Counting auxiliary fermions: the first correction to the linear slave-boson self-energy

At each line marked "Predict", work out an answer before reading on.

1. Premises

Rotationally invariant slave bosons represent the N spin-orbitals d of a lattice site by M auxiliary fermions f and a set of bosons. Each boson links one local many-electron state to one Fock state of the f. The assumption examined here is M = N.

Set ħ = 1 and measure ω from the chemical potential. Split the one-electron Hamiltonian into an on-site matrix ε_loc, which includes the chemical potential, and a hopping matrix ε_k, whose average over the Brillouin zone is zero. The interaction is on-site.

The starting premise is a static, translation-invariant saddle point without pairing. There the bosons and Lagrange multipliers are numbers. They reach the fermions through two matrices independent of k and ω: an M×N matrix R and a Hermitian M×M matrix Λ. With d and f as column vectors, the electron operator and the Hamiltonian matrix of the f are

d = R†f,   H_k = Rε_kR† + Λ.   (1)

We do not solve the stationarity conditions for R and Λ; the algebra below holds for any R of rank N and any Hermitian Λ. From (1), the electron Green function is

G(k,ω) = R†[ω − Rε_kR† − Λ]⁻¹R.   (2)

A number added to a matrix multiplies the identity, and ω is taken where the inverses exist. The self-energy Σ and the quasiparticle weight matrix Z are defined by

G⁻¹ = ω − ε_k − ε_loc − Σ(ω),   Z = [1 − Σ′(0)]⁻¹,   (3)

where Σ′ = dΣ/dω.

A gauge rotation f → Uf, with U unitary, sends R → UR and Λ → UΛU†. The inverse in (2) acquires U on its left and U† on its right, and these cancel against the factors from R† and R. Hence G, Σ and Z are gauge invariant for any M.

2. Where the assumption enters

Predict: which step in inverting (2) needs M = N?

It is the step of inverting a product factor by factor. For M = N the matrix R is square and, having rank N, invertible. Then

G⁻¹ = R⁻¹(ω − Λ)(R†)⁻¹ − ε_k.

Insert this in (3) and use R⁻¹(R†)⁻¹ = (R†R)⁻¹:

Σ(ω) = ω[1 − (R†R)⁻¹] + R⁻¹Λ(R†)⁻¹ − ε_loc,   Z = R†R.   (4)

The self-energy is linear in ω. For M > N there is no R⁻¹, and this step is lost.

Predict: how much spectral weight does (2) contain in total?

The total weight is the coefficient of 1/ω at large ω, which (2) gives as R†R for any M. The anticommutator of the electron operators requires this coefficient to be the unit matrix. With M = N, one matrix serves as both the total weight and the quasiparticle weight. The assumption therefore forces a choice between satisfying the sum rule and having Z ≠ 1.

3. Dropping the assumption

Let M > N, and keep every other premise.

Predict: does Σ now depend on k?

Define the N×N matrix g(ω) = R†(ω − Λ)⁻¹R, and call the inverse in (2) X. It obeys

X = (ω − Λ)⁻¹ + (ω − Λ)⁻¹Rε_kR†X.

Multiplying by R† on the left and R on the right gives G = g + gε_kG. Thus G⁻¹ = g⁻¹ − ε_k, and

Σ(ω) = ω − ε_loc − g(ω)⁻¹.   (5)

The hopping has cancelled, so Σ remains local. What remains to be found is the frequency dependence of g⁻¹.

Predict: how can the gauge freedom bring a square matrix back into the problem?

The columns of R span an N-dimensional subspace. Choose U to rotate this subspace onto the first N axes. Then R consists of an invertible N×N block r above a block of zeros, and r†r = R†R. In the same gauge, write Λ in blocks:

Λ =
[ Λ₀   V ]
[ V†   E ]

The Hermitian block E describes M − N additional fermions. They have no hopping, and they couple to the first N through V. Eliminating them by block inversion gives

g = r†[ω − Λ₀ − V(ω − E)⁻¹V†]⁻¹r.

All three factors are now square and can be inverted one by one. With W = r⁻¹V, equation (5) becomes

Σ(ω) = ω[1 − (R†R)⁻¹] + r⁻¹Λ₀(r†)⁻¹ − ε_loc + W(ω − E)⁻¹W†.   (6)

The first three terms have the form (4). The last adds poles at those eigenvalues of E whose eigenvectors couple to W.

The rotations that preserve this gauge act separately on the two blocks, as U₁ and U₂. They send r → U₁r, V → U₁VU₂† and E → U₂EU₂†, so that W → WU₂†. The new term is therefore gauge invariant by itself.

4. The first correction

Suppose that E has no zero eigenvalue, and let Δ be the smallest magnitude among its eigenvalues.

Predict: what is the lowest power of ω in (6) that no square R can imitate?

Use the identity

(ω − E)⁻¹ = −E⁻¹ − ωE⁻² + ω²E⁻²(ω − E)⁻¹.

Its first term changes Σ(0), and its second changes the slope:

ε_loc + Σ(0) = r⁻¹Λ₀(r†)⁻¹ − WE⁻¹W†,
Z⁻¹ = (R†R)⁻¹ + WE⁻²W†.   (7)

Since WE⁻²W† is positive semidefinite, so is R†R − Z. The two weights have separated, and R†R = 1 is now compatible with Z ≠ 1.

Both changes can be imitated. Let √Z be the positive Hermitian root of Z. The square matrices

R_ref = √Z,   Λ_ref = √Z [ε_loc + Σ(0)] √Z,

inserted in (4), reproduce Σ(0) and Z. We take this pair as the reference, so the correction is defined at equal Σ(0) and Z. It comes from the third term of the identity:

Σ(ω) = Σ(0) + ω(1 − Z⁻¹) + δΣ(ω),
δΣ(ω) = ω²WE⁻²(ω − E)⁻¹W†.

For |ω| < Δ the last inverse has a convergent geometric series, and

δΣ(ω) = −ω²C + O(ω³),   C = WE⁻³W†.   (8)

The answer is the second power. For real ω in this interval δΣ is Hermitian, so it shifts levels without broadening them.

5. What it does to the bands

Predict: does the correction move the Fermi surface?

Define h_k = ε_k + ε_loc + Σ(0) and the reference Hamiltonian H_ref = √Z h_k √Z. Equations (3) and (8) give

√Z G⁻¹ √Z = ω − H_ref + ω²B + O(ω³),   B = √Z C √Z.

Both δΣ and its slope vanish at ω = 0. The Fermi surface, det h_k = 0, and the Fermi velocities are therefore those of the reference.

Away from ω = 0, take a nondegenerate eigenvalue ω_n of H_ref with normalized eigenvector u_n. Its spectral weight in the reference is z_n = u_n†Zu_n. Let |ω_n| be small against Δ, and let ω_n²B be small against the spacing of the levels. First-order perturbation theory, with ω replaced by ω_n in the perturbation, moves the pole of G by

δω_n = −ω_n² u_n†Bu_n.   (9)

Predict: can this shift be bounded without knowing W?

Each eigenvalue E_j of E satisfies |E_j|⁻³ ≤ E_j⁻²/Δ. Expanding in the eigenvectors of E gives

|u_n†Bu_n| ≤ u_n† √Z WE⁻²W† √Z u_n / Δ.

If the sum rule R†R = 1 holds, (7) turns WE⁻²W† into Z⁻¹ − 1. The shift (9) then obeys

|δω_n/ω_n| ≤ (1 − z_n)|ω_n|/Δ.   (10)

The small parameter is the quasiparticle energy divided by Δ, multiplied by the weight missing from the quasiparticle.

6. A t₂g shell with spin-orbit coupling

As a stand-in for Sr₂RuO₄, take a model t₂g shell on a square lattice of unit spacing, with N = 6. All its parameters are assumed, and the numbers that follow belong to the model. The hopping is diagonal in the orbitals:

ε_xz = −2t cos k_x,   ε_yz = −2t cos k_y,
ε_xy = −2t(cos k_x + cos k_y) − 4t′ cos k_x cos k_y,

with assumed t = 0.3 eV and t′ = 0.1 eV. The static matrix ε_loc + Σ(0) contains an assumed level e_a = −0.3 eV for xz and yz, an assumed level e_b = −0.4 eV for xy, and a spin-orbit term λ l·s with assumed λ = 0.2 eV. Here l is the d-shell angular momentum projected onto t₂g, and s is the spin.

On the zone diagonal k_x = k_y = k, use the basis

(|yz↑⟩ + i|xz↑⟩)/√2,   (|yz↑⟩ − i|xz↑⟩)/√2,   |xy↓⟩.

In it, h_k is

[ ξ_a − λ/2    0            0      ]
[ 0            ξ_a + λ/2    −λ/√2  ]
[ 0            −λ/√2        ξ_b    ]

with ξ_a = e_a − 2t cos k and ξ_b = e_b − 4t cos k − 4t′ cos²k. The three time-reversed states form an identical, decoupled block, so (9) can be applied within one block.

Assume Z = diag(Z_a, Z_a, Z_b), with Z_a = 0.3 and Z_b = 0.2. Impose the sum rule by taking r = 1. Give each spin-orbital two additional fermions, so that M = 3N, at assumed energies E₋ = −1 eV and E₊ = 2 eV. Let both couple to their spin-orbital with the same strength w_m, where m is a or b. Equation (7) fixes this strength:

w_m²(E₋⁻² + E₊⁻²) = 1/Z_m − 1.

The result is w_a = 1.37 eV and w_b = 1.79 eV.

Predict: the pole of Σ at E₋ is nearer to zero than the one at E₊. Do the quasiparticle levels move up or down?

The matrix C is diagonal, with entries w_m²(E₋⁻³ + E₊⁻³). Eliminating w_m gives B = −κ(1 − Z), and (9) becomes

δω_n = κ(1 − z_n)ω_n²,   κ = −(E₋⁻³ + E₊⁻³)/(E₋⁻² + E₊⁻²).   (11)

Here κ = 0.700 eV⁻¹ is positive. Levels on both sides of the chemical potential move up, away from the nearer pole. With Δ = 1.0 eV, each shift reaches the fraction κΔ = 0.70 of the bound (10).

To check (11) without expanding in ω, diagonalize H_k of (1). For one block it is a 9×9 matrix, with h_k + WE⁻¹W† and E on the diagonal and W and W† off the diagonal. By Cauchy's interlacing theorem, its fourth to sixth eigenvalues lie between E₋ and E₊. Subtracting the ω_n from them gives the column "full shift". The table lists the points P (k = 2π/3) and Γ (k = 0), with energies in meV.

point   n   ω_n   z_n   shift (11)   full shift
P   1   -30.0   0.300   0.441   0.444
P   2   -10.0   0.243   0.0530   0.0531
P   3   60.0   0.257   1.87   1.85
Γ   1   -407.2   0.204   92.4   88.1
Γ   2   -300.0   0.300   44.1   44.9
Γ   3   -232.8   0.296   26.7   27.3

The largest difference between (11) and the full shift is 4.8 % of the latter. The largest relative correction |δω_n/ω_n| from (11) is 3.1 % at P, where the levels lie near the chemical potential, and 23 % at Γ.

Predict: levels 2 and 3 at Γ are mainly of xz and yz character and would coincide for λ = 0. Does the correction widen or narrow their spin-orbit splitting?

For two levels of equal weight z, (11) changes the splitting by

κ(1 − z)(ω₃² − ω₂²) = κ(1 − z)(ω₂ + ω₃)(ω₃ − ω₂).

Both levels are negative, so the splitting narrows: the deeper level rises more. With the separate z_n of the table, the splitting falls from 67.2 meV in the reference to 49.8 meV. The full diagonalization gives 49.6 meV. In this model the correction removes about a quarter of the splitting, although λ, Σ(0) and Z are unchanged.

The reference bands ω_n are compared in the figure with the full bands, the fourth to sixth eigenvalues of H_k, along the zone diagonal for E₋ = −1 eV and E₊ = 2 eV. The two sets cross the chemical potential at the same points and with the same slopes. On both sides of it the full bands lie higher, most visibly at Γ (k = 0), where the deepest level rises by 88.1 meV and levels 2 and 3 draw closer together.

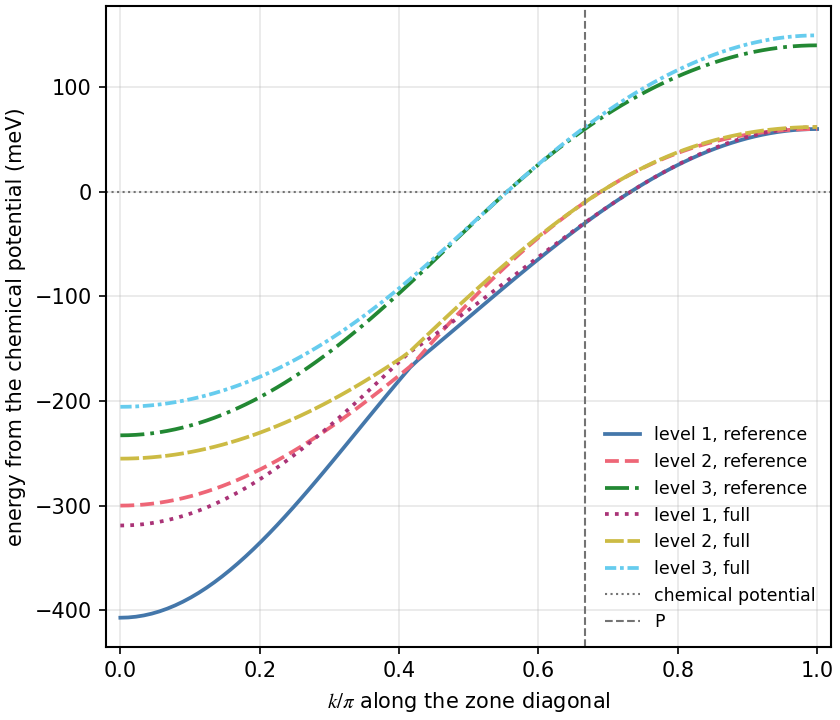

7. A last prediction

Predict: if the additional fermions lie symmetrically, at E₊ = −E₋ = Δ, is the linear form (4) restored?

It is not. In this case κ and C vanish, and the next term of the geometric series leads:

δΣ = −ω³WE⁻⁴W† + O(ω⁵) = −ω³(Z⁻¹ − 1)/Δ² + O(ω⁵).

The steps that gave (9) now give

δω_n = −(1 − z_n)ω_n³/Δ².

Levels on both sides move toward the chemical potential, by a relative amount (1 − z_n)ω_n²/Δ². The matrix WE⁻⁴W† is positive semidefinite and vanishes only if W = 0. Contributions from poles on opposite sides of zero can thus cancel in the quadratic term of Σ, but they add in the cubic term whenever the additional fermions couple to the first N.